\section{Equivalence of matrix and wave mechanics}

Matrix mechanics represents position and momentum by Hermitian matrices $\mathbf{x}$ and $\mathbf{p}$ that obey $\mathbf{xp}-\mathbf{px}=i\hbar\mathbf{1}$, make the energy matrix diagonal, and have elements oscillating at the Bohr frequencies. We construct these matrices from the eigenfunctions of the Schr\"odinger equation, show that a unitary map connects the two descriptions, and evaluate the matrices for a model of a silicon inversion layer.

\subsection{Premises and conventions}

A particle of mass $M$ moves on the interval $0<x<b$, with $b$ finite or infinite. The scalar product is $\langle f,g\rangle=\int_0^b f^*g\,dx$, a prime denotes the derivative, and the operators are multiplication $\hat x$, momentum $\hat p=-i\hbar\,d/dx$ and $\hat H=\hat p^2/2M+V(\hat x)$. The premises are the following.

\begin{enumerate}
\item The potential $V$ is a real, time-independent polynomial. The point $x=0$, and $x=b$ if finite, is a hard wall at which the eigenfunctions vanish.
\item With these boundary conditions $\hat H$ is self-adjoint and has a complete orthonormal set of eigenfunctions $\psi_n$, $n=1,2,\dots$, with
\begin{equation}
\psi_n''=\frac{2M}{\hbar^2}\,(V-E_n)\,\psi_n .
\label{eq:schr}
\end{equation}
Since the equation and the boundary conditions are real, we choose the $\psi_n$ real.
\item If $b=\infty$, each $\psi_n$ and $\psi_n'$ decays faster than any power of $x$.
\end{enumerate}

Completeness gives Parseval's identity for square-integrable $f$ and $g$,
\begin{equation}
\sum_k\langle f,\psi_k\rangle\langle\psi_k,g\rangle=\langle f,g\rangle ,
\label{eq:parseval}
\end{equation}
where the series converges absolutely by the Cauchy--Schwarz inequality. The matrix $\mathbf{A}$ of an operator $\hat A$ and the Bohr frequencies are defined by
\begin{equation}
A_{mn}=\int_0^b\psi_m^*\,\hat A\psi_n\,dx ,\qquad
\omega_{mn}=\frac{E_m-E_n}{\hbar}.
\label{eq:def}
\end{equation}

\subsection{Operator products become matrix products}

Call a function admissible if it is smooth up to the walls and, for $b=\infty$, decays with all its derivatives faster than any power. It need not vanish at a wall. Admissible functions are square integrable, and $\hat x$ and $\hat p$ map them into admissible functions. Premise 3 and repeated differentiation of Eq.~\eqref{eq:schr} show that every $\psi_n$ is admissible.

For admissible $g$, integration by parts gives
\begin{equation}
\langle\psi_m,\hat pg\rangle-\langle\hat p\psi_m,g\rangle
=-i\hbar\,\bigl[\psi_m g\bigr]_0^b=0 ,
\label{eq:parts}
\end{equation}
because $\psi_m$ vanishes at both ends. The corresponding difference for $\hat x$ is zero because $x$ is real. Let $\hat A$ be $\hat x$ or $\hat p$. The choice $g=\psi_k$ yields $A_{mk}=\langle\hat A\psi_m,\psi_k\rangle=A_{km}^*$, so $\mathbf{x}$ and $\mathbf{p}$ are Hermitian. Equation~\eqref{eq:parseval} with $f=\hat A\psi_m$ then gives
\begin{equation}
\sum_k A_{mk}\langle\psi_k,g\rangle=\langle\hat A\psi_m,g\rangle=\langle\psi_m,\hat Ag\rangle .
\label{eq:action}
\end{equation}
Setting $g=\hat B\psi_n$, where $\hat B$ is $\hat p$ or a power of $\hat x$, we obtain the product rule
\begin{equation}
\sum_k A_{mk}B_{kn}=\langle\psi_m,\hat A\hat B\psi_n\rangle .
\label{eq:product}
\end{equation}
By induction on the power, the matrix of $\hat x^j$ is $\mathbf{x}^j$. Hence the matrix of $V(\hat x)$ is $V(\mathbf{x})$.

\subsection{Commutator and energy matrix}

Differentiation gives $(\hat x\hat p-\hat p\hat x)\psi_n=-i\hbar[x\psi_n'-(x\psi_n)']=i\hbar\psi_n$. Applying Eq.~\eqref{eq:product} to both products and using orthonormality, we find
\begin{equation}
C_{mn}\equiv\sum_k\,(x_{mk}p_{kn}-p_{mk}x_{kn})=i\hbar\,\delta_{mn}.
\label{eq:comm}
\end{equation}
The same rule with $\hat A=\hat B=\hat p$ shows that the energy matrix formed from $\mathbf{x}$ and $\mathbf{p}$ is diagonal and carries the Schr\"odinger eigenvalues:
\begin{equation}
H_{mn}\equiv\frac{1}{2M}\sum_k p_{mk}p_{kn}+[V(\mathbf{x})]_{mn}
=\langle\psi_m,\hat H\psi_n\rangle=E_n\delta_{mn}.
\label{eq:ham}
\end{equation}

\subsection{Equations of motion}

For $W=\psi_m\psi_n'-\psi_m'\psi_n$, Eq.~\eqref{eq:schr} gives
\begin{equation}
W'=\frac{2M\omega_{mn}}{\hbar}\,\psi_m\psi_n .
\label{eq:wronski}
\end{equation}
If $\omega_{mn}=0$, then $W$ keeps its wall value zero and the two functions are proportional. The levels are therefore nondegenerate. Multiply Eq.~\eqref{eq:wronski} by $x$ and integrate by parts. Since $xW$ and $\psi_m\psi_n$ vanish at both ends,
\begin{equation}
\frac{2M\omega_{mn}}{\hbar}\,x_{mn}=-\int_0^b W\,dx=-2\int_0^b\psi_m\psi_n'\,dx .
\end{equation}
The last integral equals $ip_{mn}/\hbar$ by Eq.~\eqref{eq:def}, so that
\begin{equation}
p_{mn}=iM\omega_{mn}\,x_{mn}.
\label{eq:p}
\end{equation}
In particular $p_{nn}=0$. Substitution into Eq.~\eqref{eq:comm} gives
\begin{equation}
\frac{C_{mn}}{i\hbar}=\frac{M}{\hbar}\sum_k(\omega_{km}+\omega_{kn})\,x_{mk}x_{kn}=\delta_{mn},
\label{eq:trk}
\end{equation}
whose diagonal part is the Thomas--Reiche--Kuhn sum rule.

A second consequence of Eq.~\eqref{eq:schr} is
\begin{equation}
\frac{d}{dx}\left[\frac{\hbar^2}{2M}\psi_m'\psi_n'+(E_n-V)\psi_m\psi_n\right]
=-\hbar\omega_{mn}\psi_m\psi_n'-V'\psi_m\psi_n .
\end{equation}
On integration, the second term in the bracket vanishes at the ends, and the first term on the right becomes $-i\omega_{mn}p_{mn}$. Rearranging,
\begin{equation}
i\omega_{mn}p_{mn}=\Phi_{mn}\equiv-(V')_{mn}
+\frac{\hbar^2}{2M}\bigl[\psi_m'(0)\psi_n'(0)-\psi_m'(b)\psi_n'(b)\bigr].
\label{eq:force}
\end{equation}
The force matrix $\boldsymbol{\Phi}$ thus consists of the potential gradient and one term for each wall; the term at $b$ is absent for $b=\infty$. Combining Eqs.~\eqref{eq:p} and \eqref{eq:force} gives
\begin{equation}
x_{mn}=-\frac{\Phi_{mn}}{M\omega_{mn}^2},\qquad m\neq n .
\label{eq:xforce}
\end{equation}

Now define $A_{mn}(t)=A_{mn}\exp(i\omega_{mn}t)$. Because $\omega_{mk}+\omega_{kn}=\omega_{mn}$, every term of a matrix product carries the same phase, which is unity on the diagonal. Equations~\eqref{eq:comm} and \eqref{eq:ham} therefore hold at all times. Since $\mathbf{H}$ is diagonal, $(\mathbf{AH}-\mathbf{HA})_{mn}=-\hbar\omega_{mn}A_{mn}$. Together with Eqs.~\eqref{eq:p} and \eqref{eq:force}, this yields Heisenberg's equations
\begin{equation}
i\hbar\,\dot{\mathbf{A}}=\mathbf{AH}-\mathbf{HA},\qquad
\dot{\mathbf{x}}=\frac{\mathbf{p}}{M},\qquad
\dot{\mathbf{p}}=\boldsymbol{\Phi}.
\end{equation}

\subsection{The unitary correspondence}

Let $U$ assign to a square-integrable function $\Psi$ the column $c_n=\langle\psi_n,\Psi\rangle$. By Eq.~\eqref{eq:parseval}, $U$ preserves scalar products. By the Riesz--Fischer theorem, every square-summable column arises from a function, namely $\sum_n c_n\psi_n$. Hence $U$ is unitary, and Eq.~\eqref{eq:action} states that $U\hat Ag=\mathbf{A}Ug$ for admissible $g$.

Conversely, $U^{-1}$ recovers the operators from the columns of the matrices:
\begin{equation}
\sum_k\psi_k\,x_{kn}=x\psi_n ,\qquad
\sum_k\psi_k\,p_{kn}=-i\hbar\psi_n' ,
\end{equation}
with convergence in the mean square. By the spectral theorem, $U^{-1}\mathbf{H}U=\hat H$ on the functions with $\sum_nE_n^2|c_n|^2<\infty$. For these, the solution of $i\hbar\,\partial_t\Psi=\hat H\Psi$ is $\Psi(t)=\sum_nc_n\exp(-iE_nt/\hbar)\psi_n$. For finite superpositions, which are dense among all states, termwise integration gives
\begin{equation}
\langle\Psi(t),\hat A\Psi(t)\rangle=\sum_{m,n}c_m^*\,A_{mn}(t)\,c_n .
\end{equation}
Under premises 1--3, moving wave functions with fixed operators and fixed columns with moving matrices thus give the same energies, the same probabilities $|c_n|^2$ for them, and the same expectation values.

\subsection{Matrices of the box and the triangular well}

For a box, $V=0$ and $b=L$. The eigenfunctions $\psi_n=\sqrt{2/L}\,\sin(n\pi x/L)$ form the complete Fourier sine basis, with $E_n=\hbar^2\pi^2n^2/2ML^2$. Equations~\eqref{eq:def} and \eqref{eq:force} give
\begin{equation}
\omega_{mn}=\frac{\hbar\pi^2(m^2-n^2)}{2ML^2},\qquad
\Phi_{mn}=\frac{\hbar^2\pi^2mn}{ML^3}\bigl[1-(-1)^{m+n}\bigr],
\end{equation}
and Eq.~\eqref{eq:xforce} becomes
\begin{equation}
x_{mn}=-\frac{8Lmn}{\pi^2(m^2-n^2)^2},\qquad m-n\ \text{odd}.
\end{equation}
The other off-diagonal elements vanish, and $x_{nn}=L/2$ because $\psi_n^2$ is symmetric about the centre.

For the triangular well, $b=\infty$ and $V=eFx$, with $e$ the elementary charge and $F>0$ a uniform field. Introduce the length and energy scales
\begin{equation}
\ell=\left(\frac{\hbar^2}{2MeF}\right)^{1/3},\qquad
\mathcal{E}=eF\ell=\frac{\hbar^2}{2M\ell^2}.
\label{eq:scales}
\end{equation}
With $z=x/\ell-E_n/\mathcal{E}$, Eq.~\eqref{eq:schr} becomes Airy's equation $d^2\psi/dz^2=z\psi$. Its decaying solution $\mathrm{Ai}(z)$ satisfies premise 3. Premise 2 follows from the theorem that a continuous potential tending to $+\infty$ on the half-line has a discrete spectrum with a complete eigenbasis. The wall requires $E_n=\mathcal{E}a_n$, where $\mathrm{Ai}(-a_n)=0$ and $0<a_1<a_2<\dots$. Airy's equation also implies
\begin{align}
\mathrm{Ai}^2&=\frac{d}{dz}\bigl(z\,\mathrm{Ai}^2-\mathrm{Ai}'^{\,2}\bigr),\\
3z\,\mathrm{Ai}^2&=\frac{d}{dz}\bigl(z^2\mathrm{Ai}^2-z\,\mathrm{Ai}'^{\,2}+\mathrm{Ai}\,\mathrm{Ai}'\bigr).
\end{align}
Integrated from $-a_n$ to infinity, the first identity gives the squared norm $\mathrm{Ai}'(-a_n)^2$, and the second gives the mean value $-a_n/3$ of $z$. Therefore
\begin{equation}
\psi_n(x)=\frac{\mathrm{Ai}(x/\ell-a_n)}{\sqrt{\ell}\;\mathrm{Ai}'(-a_n)},\qquad
x_{nn}=\frac{2}{3}\,a_n\ell .
\label{eq:airy}
\end{equation}
This choice of sign makes $\psi_n'(0)=\ell^{-3/2}$ for every $n$. The wall term in Eq.~\eqref{eq:force} is then $\hbar^2/2M\ell^3=eF$, so $\Phi_{mn}=eF(1-\delta_{mn})$. Equations~\eqref{eq:xforce} and \eqref{eq:p} give, for $m\neq n$,
\begin{equation}
x_{mn}=-\frac{2\ell}{(a_m-a_n)^2},\qquad
p_{mn}=-\frac{i\hbar}{\ell\,(a_m-a_n)}.
\label{eq:elements}
\end{equation}
Inserting these elements into Eqs.~\eqref{eq:trk} and \eqref{eq:ham} turns the matrix relations into sums over Airy zeros:
\begin{align}
\frac{C_{11}}{i\hbar}&=\sum_{k\ge2}\frac{4}{(a_k-a_1)^3}=1,\label{eq:s1}\\
\frac{C_{12}}{i\hbar}&=-\frac23+\sum_{k\ge3}\frac{2(2a_k-a_1-a_2)}{(a_k-a_1)^2(a_k-a_2)^2}=0,\label{eq:s2}\\
\frac{H_{11}}{\mathcal{E}}&=\frac{2a_1}{3}+\sum_{k\ge2}\frac{1}{(a_k-a_1)^2}=a_1,\label{eq:s3}\\
\frac{H_{12}}{\mathcal{E}}&=-\frac{2}{(a_2-a_1)^2}+\sum_{k\ge3}\frac{1}{(a_k-a_1)(a_k-a_2)}=0.\label{eq:s4}
\end{align}
The constant $-2/3$ collects the terms $k=1,2$ of the commutator. The terms in front of the last two sums come from the potential energy $eF\mathbf{x}$.

\subsection{Numerical illustration: a silicon inversion layer}

We model the electron motion normal to an oxide--silicon interface by the triangular well. The oxide is a hard wall, the effective mass has the assumed value $M=0.9\,m_e$, with $m_e$ the free-electron mass, and the field is taken as uniform at its interface value. The results belong to this model. Let the silicon hold $N=0.02$~nm$^{-2}$ negative elementary charges per unit area, with no field deep in the bulk. Gauss's law, with the compiled static dielectric constant $\varepsilon_r=11.7$ (Ioffe Institute), gives $F=eN/\varepsilon_r\varepsilon_0=309$~kV/cm.

Equation~\eqref{eq:scales} yields $\ell=1.11$~nm and $\mathcal{E}=34.3$~meV. The zeros $a_1=2.338$ and $a_2=4.088$ place the lowest levels at $E_1=80.3$~meV and $E_2=140.4$~meV. Numerical integration of Eq.~\eqref{eq:def} with the wave functions \eqref{eq:airy} gives $x_{12}=-0.725$~nm and $p_{12}/i\hbar=0.515$~nm$^{-1}$, in agreement with Eq.~\eqref{eq:elements}. The matrix relation \eqref{eq:p} gives the same momentum element, $M\omega_{12}x_{12}/\hbar=0.515$~nm$^{-1}$.

Table~\ref{tab:sums} lists the sums \eqref{eq:s1}--\eqref{eq:s4} cut off at $k=K$. By the asymptotic law $a_k\simeq[\frac{3\pi}{2}(k-\frac14)]^{2/3}$, the commutator terms fall as $k^{-2}$ and the energy terms as $k^{-4/3}$, leaving remainders of order $K^{-1}$ and $K^{-1/3}$. For a summand $s(a_k)$ we estimate the remainder by an integral from $k=K+1/2$, using $dk=\sqrt{a}\,da/\pi$:
\begin{equation}
\sum_{k>K}s(a_k)\simeq\frac1\pi\int_{a_*}^\infty s(a)\sqrt{a}\,da ,\qquad
a_*=\left[\frac{3\pi}{2}\left(K+\frac14\right)\right]^{2/3}.
\label{eq:tail}
\end{equation}

\begin{table}[h]
\centering
\caption{Commutator and energy matrix elements of the triangular well, summed over the lowest $K$ states.}
\label{tab:sums}
\begin{tabular}{lcccc}
\hline
$K$ & $C_{11}/i\hbar$ & $C_{12}/i\hbar$ & $H_{11}/\mathcal{E}$ & $H_{12}/\mathcal{E}$\\
\hline
2 & $0.747$ & $-0.667$ & $1.885$ & $-0.653$\\
5 & $0.939$ & $-0.083$ & $2.066$ & $-0.304$\\
10 & $0.975$ & $-0.029$ & $2.139$ & $-0.211$\\
10, with Eq.~\eqref{eq:tail} & $1.000$ & $0$ & $2.338$ & $0$\\
Eqs.~\eqref{eq:comm} and \eqref{eq:ham} & $1$ & $0$ & $2.338$ & $0$\\
\hline
\end{tabular}
\end{table}

With the remainder included, all four sums reproduce the canonical commutator and the diagonal energy matrix to the decimals shown. The matrix products give the ground-state energy $H_{11}=80.3$~meV, to be compared with the Schr\"odinger eigenvalue $E_1=80.3$~meV.

The commutator approaches its exact value much faster than the energy, as the figure shows for $C_{11}/i\hbar$ and $H_{11}/E_1$ against the number $K$ of states kept; neither ratio depends on $M$ or $F$. The points are the direct partial sums, and the curves are the exact values less the remainder \eqref{eq:tail}, which falls as $K^{-1}$ for the commutator and as $K^{-1/3}$ for the energy. At $K=10$ the commutator lacks 2.5\% of its value, while the energy still lacks 8.5\%.

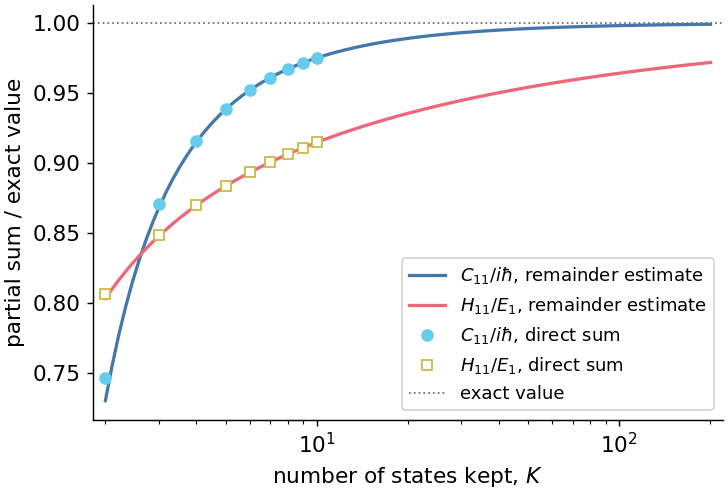

